The black curve describes a model orbital that holds up to two electrons, in thermal equilibrium with a reservoir at 300 K and only weakly coupled to it. Double occupation costs an extra repulsion energy $U$, and the depth of the central valley is enough to find it.

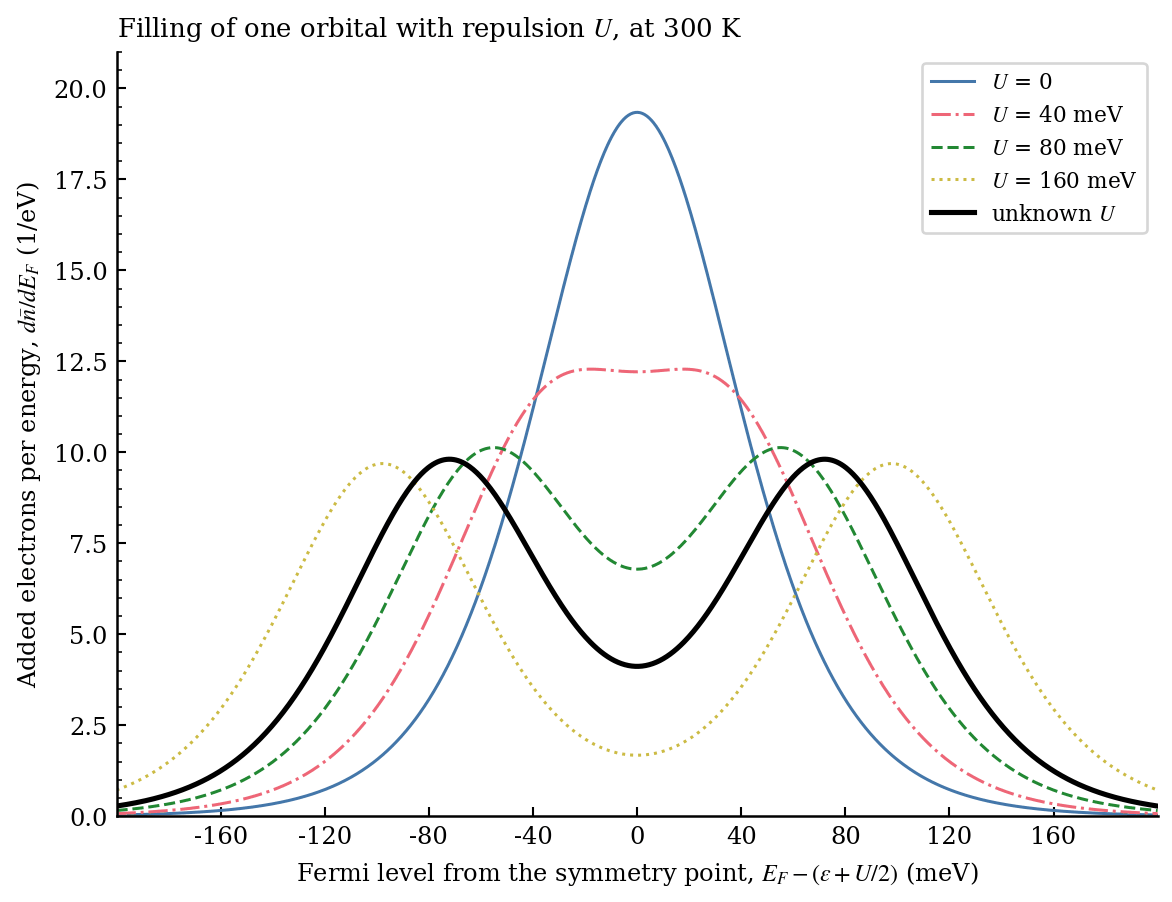

**Reading.** At zero on the horizontal axis, the black curve stands at $4.1\pm0.1$ per eV.

**From slope to probability.** In equilibrium, the slope $d\bar n/dE_F$ of the mean electron number $\bar n$ against the Fermi level $E_F$ equals the variance of the electron number divided by $kT$. At the symmetry point the mean is one electron, and being empty or doubly filled each deviates from it by one. The variance is therefore simply the probability $P$ of *not* finding exactly one electron. With $kT=0.02585$ eV,

$$P=4.1\times0.02585\approx0.106 .$$

**From probability to energy.** At this point the odds of single occupation against the other two cases together are $e^{U/2kT}$, so

$$U=2kT\ln\frac{1-P}{P}=51.7\ \text{meV}\times\ln\frac{0.894}{0.106}\approx110\ \text{meV}.$$

Moving the reading by 0.1 per eV shifts the result by only about 1.5 meV, because the height enters through a logarithm. Thus $U=110\pm2$ meV.

**A check from the peaks.** Now measure the horizontal distance between the two black maxima. It is clearly larger than 110 meV. The excess comes from spin: the first electron has two states to enter, which moves its step down by $kT\ln2$, and the second has two ways to leave, which moves its step up by the same amount. Subtract $2kT\ln2\approx36$ meV from your distance and you should land within a few meV of the valley's answer.

This shortcut needs well-separated steps. On the salmon curve the maxima lie closer together than $U$ itself, while the valley formula still holds.